Lifetime distribution of solder joints with random Sn grain orientation: solution key

PROBLEM

A model solder joint consists of a single Sn grain between two metal contacts. Electric current drives dissolved contact metal through the grain until the joint fails. The grain orientation differs at random from joint to joint. Find the fraction F(t) of joints that have failed by time t, and work out its consequences for strong diffusion anisotropy.

Premises

P1. The grain is modelled as a tetragonal crystal. The diffusivity of the dissolved metal is Dc along the crystal's c axis and Da in every direction perpendicular to it. Both are positive, and Dc > Da unless the opposite is stated.

P2. The current density has magnitude j and lies along the joint axis, whose unit vector is e. The resistivity ρ and the effective charge number Z* do not depend on direction. The electromigration force on a dissolved atom therefore lies along e or −e and has magnitude f = |Z*| q ρ j, where q is the elementary charge.

P3. The temperature T and the concentration C of dissolved atoms are uniform and constant in time. Electromigration is the sole driving force, and the Nernst–Einstein relation connects drift velocity with diffusivity.

P4. A joint fails when M atoms per unit area have crossed a plane normal to e. The values of M, C, T, j, ρ and Z* are the same for all joints.

P5. The direction of the c axis is uniformly distributed over the unit sphere, independently for each joint.

Notation: θ is the angle between the c axis and e, u = |cos θ|, Δ = Dc − Da, and r = Dc/Da. P(...) denotes a probability, and √[...] the non-negative root.

PART (a). Show that the life of a joint is K/D, and find K and D.

Let c be the unit vector along the c axis. Split the force vector f e into a part along c and a part perpendicular to c:

f e = f (e·c) c + f [e − (e·c) c].

By P1 and P3 the first part produces a drift velocity with mobility Dc/(kB T), and the second part one with mobility Da/(kB T). The drift velocity is

v = (f/(kB T)) { Dc (e·c) c + Da [e − (e·c) c] }.

The atoms that cross a plane normal to e are counted by the component of v along e. Since e·e = 1 and e·c = cos θ,

e·v = (f/(kB T)) [ Dc cos²θ + Da (1 − cos²θ) ].

The bracket is the diffusivity that governs transport along the joint:

D(u) = Da + (Dc − Da) u² = Da + Δ u².

If the force points along −e, the velocity changes sign and its magnitude stays the same. The number of atoms crossing per unit area and time is

J = C f D(u)/(kB T).

All factors are constant in time, so the number crossed by time t is J t. Setting J t = M gives the life

L = K/D(u), with K = M kB T/(C |Z*| q ρ j).

K has the dimension of an area and is common to all joints. The scatter of the lives comes from u alone.

PART (b). Find the distribution of u.

On the unit sphere the ring between θ and θ + dθ has area 2π sin θ dθ, and the whole sphere has area 4π. By P5 the probability density of θ is therefore (1/2) sin θ on 0 ≤ θ ≤ π.

For 0 ≤ w ≤ 1, the condition |cos θ| ≤ w means that θ lies between arccos w and π − arccos w. Hence

P(u ≤ w) = ∫ (1/2) sin θ dθ, from arccos w to π − arccos w
= (1/2) [ cos(arccos w) − cos(π − arccos w) ]
= (1/2) [ w + w ]
= w.

So u is uniformly distributed on 0 to 1. The angle θ itself is not uniform: rings near the equator θ = π/2 have more area than rings of equal width near the poles.

PART (c). Derive the failed fraction F(t).

By definition F(t) = P(L ≤ t). For t > 0 the following conditions are equivalent:

K/D(u) ≤ t
D(u) ≥ K/t
Δ u² ≥ K/t − Da
u² ≥ (K/t − Da)/Δ.

The second line uses D > 0. The last line divides by Δ, which is positive, so the inequality keeps its direction.

For K/Dc ≤ t ≤ K/Da the quantity K/t lies between Da and Dc, and the right side of the last line lies between 0 and 1. Define

u_t = √[ (K/t − Da)/(Dc − Da) ].

The joints failed by time t are those with u ≥ u_t. Since u is uniform, their fraction is 1 − u_t:

F(t) = 1 − √[ (K/t − Da)/(Dc − Da) ], for K/Dc ≤ t ≤ K/Da.

For t < K/Dc no orientation satisfies the condition, and F = 0. For t > K/Da every orientation satisfies it, and F = 1.

Check of the ends: at t = K/Dc the root equals 1 and F = 0. At t = K/Da the root equals 0 and F = 1. The first joints to fail have the c axis along the current, and the last have it perpendicular to the current.

Opposite anisotropy. If Dc < Da, then Δ is negative and division by Δ reverses the inequality. Failure by time t then requires u² ≤ (Da − K/t)/(Da − Dc), so that

F(t) = √[ (Da − K/t)/(Da − Dc) ], for K/Da ≤ t ≤ K/Dc.

From here on Dc > Da again.

PART (d). Find the failure rate of the survivors and the density of lives.

The surviving fraction is S(t) = 1 − F(t) = u_t. Inside the range of lives,

ln S = (1/2) ln(K/t − Da) − (1/2) ln Δ.

The failure rate per survivor is h(t) = −d(ln S)/dt. Since d(K/t)/dt = −K/t²,

h(t) = (1/2) (K/t²)/(K/t − Da) = K/[ 2 t (K − Da t) ].

The density of lives is the product of h and S:

f_L(t) = h(t) S(t) = K/{ 2 t² √[ Δ (K/t − Da) ] }.

To see how h varies, complete the square in its denominator:

t (K − Da t) = K²/(4 Da) − Da [ t − K/(2 Da) ]².

This product is largest at t = K/(2 Da). That time lies inside the range of lives when Dc > 2 Da. The failure rate then falls from t = K/Dc to t = K/(2 Da), where it reaches its minimum 2 Da/K, and afterwards rises without bound as t approaches K/Da.

The fall is a selection effect. By P2 to P4 no joint changes its rate of transport with time. The joints with large D leave the population first, and those left have smaller D.

The same selection gives the remaining life. The survivors at time t have u uniform between 0 and u_t. Half of them have u above u_t/2, and these fail first. Half of the survivors have therefore failed by the time

t_half = K/[ Da + Δ u_t²/4 ].

With Δ u_t² = K/t − Da this becomes

t_half = K/[ (3 Da + K/t)/4 ].

Dc has dropped out: once a joint has survived to time t, the fast end of the distribution carries no further information about it.

PART (e). Find the quantiles, the mean and the standard deviation.

Quantiles. Let t_p be the time by which a fraction p has failed. Then u at that time equals 1 − p, and

t_p = K/[ Da + Δ (1 − p)² ].

The median follows from p = 1/2:

t_med = K/(Da + Δ/4).

Mean. Since u has density 1 on 0 to 1,

⟨L⟩ = K ∫ du/(Da + Δ u²), from 0 to 1.

Substitute u = √(Da/Δ) tan φ. Then du = √(Da/Δ) dφ/cos²φ and Da + Δ u² = Da/cos²φ. The integrand becomes the constant 1/√(Da Δ), and φ runs from 0 to arctan √(Δ/Da). Hence

⟨L⟩ = [ K/√(Da Δ) ] arctan √(Δ/Da).

Mean square. Differentiate u/D(u), using Δ u² = D − Da:

d(u/D)/du = 1/D − 2 Δ u²/D² = 1/D − 2 (D − Da)/D² = −1/D + 2 Da/D².

Integrate from 0 to 1. The left side gives 1/Dc, because D(1) = Dc. Therefore

∫ du/D² = [ 1/Dc + ∫ du/D ]/(2 Da).

Write A = arctan √(r − 1)/√(r − 1). Since Δ/Da = r − 1, the mean is ⟨L⟩ = (K/Da) A, and multiplication of the last equation by K² gives

⟨L²⟩ = (K/Da)² (1/r + A)/2.

The standard deviation σ follows from σ² = ⟨L²⟩ − ⟨L⟩²:

σ/⟨L⟩ = √[ (1/r + A)/(2A²) − 1 ].

PART (f). Take the limit of strong anisotropy and bound the error of the limiting law.

Measure time in units of the shortest life: s = t Dc/K. In this variable the lives run from s = 1 to s = r. Insert K/t = Dc/s and Da = Dc/r into the result of part (c):

F = 1 − √[ (1/s − 1/r)/(1 − 1/r) ], for 1 ≤ s ≤ r.

Let r → ∞ with K/Dc and s fixed. The terms 1/r vanish, and

F∞ = 1 − 1/√s, for s ≥ 1.

Error bound. Put x = 1/s. For 1/r ≤ x ≤ 1 the difference of the two laws is

g(x) = F − F∞ = √x − √[ (x − 1/r)/(1 − 1/r) ].

For x > 1/r its derivative is

g′(x) = (1/2) { 1/√x − 1/√[ (x − 1/r)(1 − 1/r) ] }.

The product (x − 1/r)(1 − 1/r) is smaller than x, so the second fraction exceeds the first and g′ < 0. Thus g falls from g(1/r) = 1/√r to g(1) = 0. For s > r the full law has F = 1, and the difference is 1/√s, which is below 1/√r. For s < 1 both laws give 0. At every time, therefore,

0 ≤ F − F∞ ≤ 1/√r.

Median and mean. In units of K/Dc the median is r/[ 1 + (r − 1)/4 ], which tends to 4. The mean in the same units is

r arctan √(r − 1)/√(r − 1).

For r → ∞ the arctangent tends to π/2 and r/√(r − 1) divided by √r tends to 1. The mean therefore approaches

⟨L⟩ → (π/2) √r (K/Dc) = (π/2) K/√(Da Dc).

The median stays finite while the mean grows as √r. This agrees with the limiting law: the mean life in units of K/Dc is 1 plus the integral of the surviving fraction from s = 1 upward, and the integral of 1/√s diverges. The small diffusivity Da keeps the mean finite by ending the distribution at s = r. A small error in F at every time thus does not imply a small error in the mean.

How far do the mean and the median life separate as the anisotropy grows? The plot shows both against r = Dc/Da, in units of the shortest life K/Dc. They start together at r = 1, where all joints have the same life; the median then levels off at 4, while the mean keeps rising and merges with (π/2)√r.

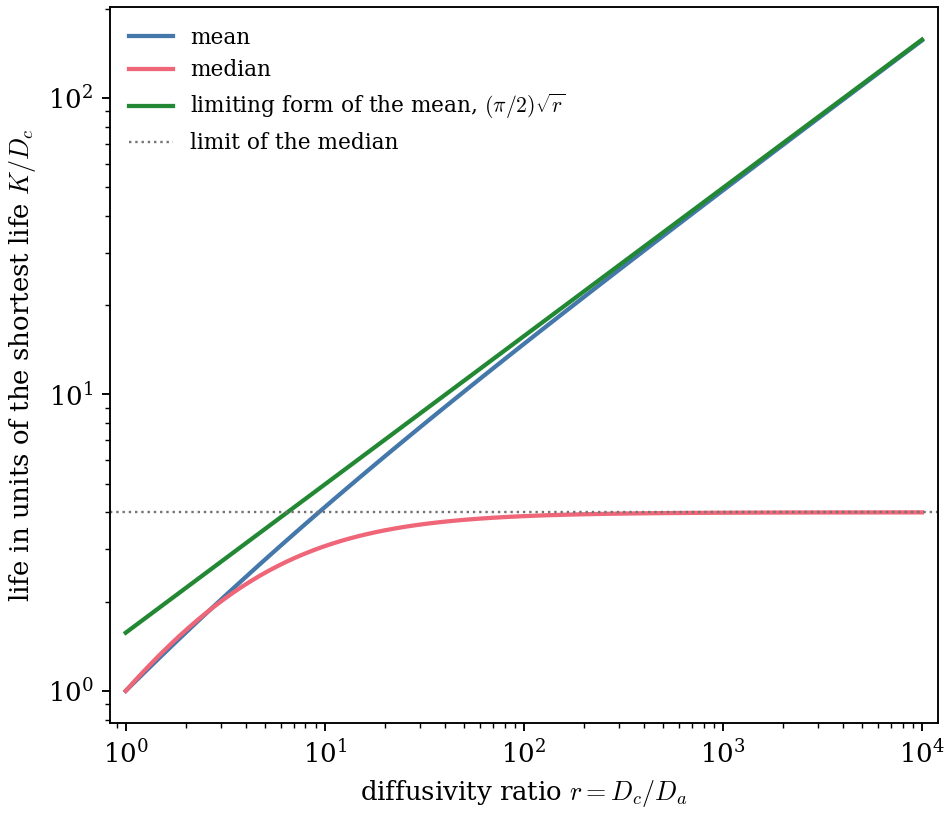

PART (g). Find the median life of a chain of n joints.

Let a circuit contain n joints in series and fail with its first failed joint. All joints carry the same current and share the same K. By P5 their orientations are independent, so the circuit survives to time t with probability

S_n(t) = [S(t)]^n = u_t^n.

At the median life of the chain this equals 1/2, so u_t = 2^(−1/n). Solving the definition of u_t for t gives

t_n = K/[ Da + Δ 2^(−2/n) ].

For n = 1 this is the median of a single joint. As n grows, 2^(−2/n) rises toward 1 and t_n falls toward the shortest life K/Dc.

PART (h). Numerical illustration for Dc/Da = 10000.

Data. The model joint is held at T = 400 K with j = 10000 A/cm². The following parameters are assumed: Da = 10⁻¹⁶ m²/s, ρ = 1.5 × 10⁻⁷ Ω m and |Z*| = 2. Failure is assumed to require the removal of a contact layer of thickness δ = 1 μm. The concentration C is assumed to be the fraction x_C = 0.001 of the atomic density N_m of that layer. All results below belong to this model.

Step 1: the constant K. The layer contains M = N_m δ atoms per unit area, and C = x_C N_m. Thus M/C = δ/x_C and

K = (δ/x_C) kB T/(|Z*| q ρ j) = 1.15 × 10⁻⁶ m².

Step 2: the range of lives. With Dc = r Da = 1.00 × 10⁻¹² m²/s,

shortest life K/Dc = 1.15 × 10⁶ s,
longest life K/Da = 1.15 × 10¹⁰ s.

Step 3: the failed fraction at t = 3 × 10⁶ s. This time lies inside the range. The boundary orientation is

u_t = √[ (K/t − Da)/(Dc − Da) ] = 0.619,

so that F = 1 − u_t = 0.381. The failed joints are those whose c axis lies within arccos u_t = 51.8 degrees of the joint axis, with the axis taken as a line without direction.

The limiting law 1 − 1/√s differs from this F by 4.99 × 10⁻⁵. The bound 1/√r from part (f) is 0.0100.

Step 4: the survivors. Half of the joints that survive to this time have failed by

t_half = K/[ (3 Da + K/t)/4 ] = 1.20 × 10⁷ s.

Step 5: median, mean and spread.

Median: t_med = K/(Da + Δ/4) = 4.59 × 10⁶ s.
Mean: ⟨L⟩ = 1.79 × 10⁸ s.
Ratio of mean to median: 39.0.
Relative standard deviation: σ/⟨L⟩ = 5.59.

The fraction of joints that outlive the mean is S(⟨L⟩) = 0.0794. The mean is carried by this minority, whose c axes lie nearly perpendicular to the current: its members have θ within 4.56 degrees of a right angle.

Step 6: a chain of n = 100 joints. Its median life is

t_n = K/[ Da + Δ 2^(−2/n) ] = 1.17 × 10⁶ s,

which is 1.014 times the shortest possible life. The fastest orientation sets the life of the chain, while the slow orientations set the mean life of the single joint.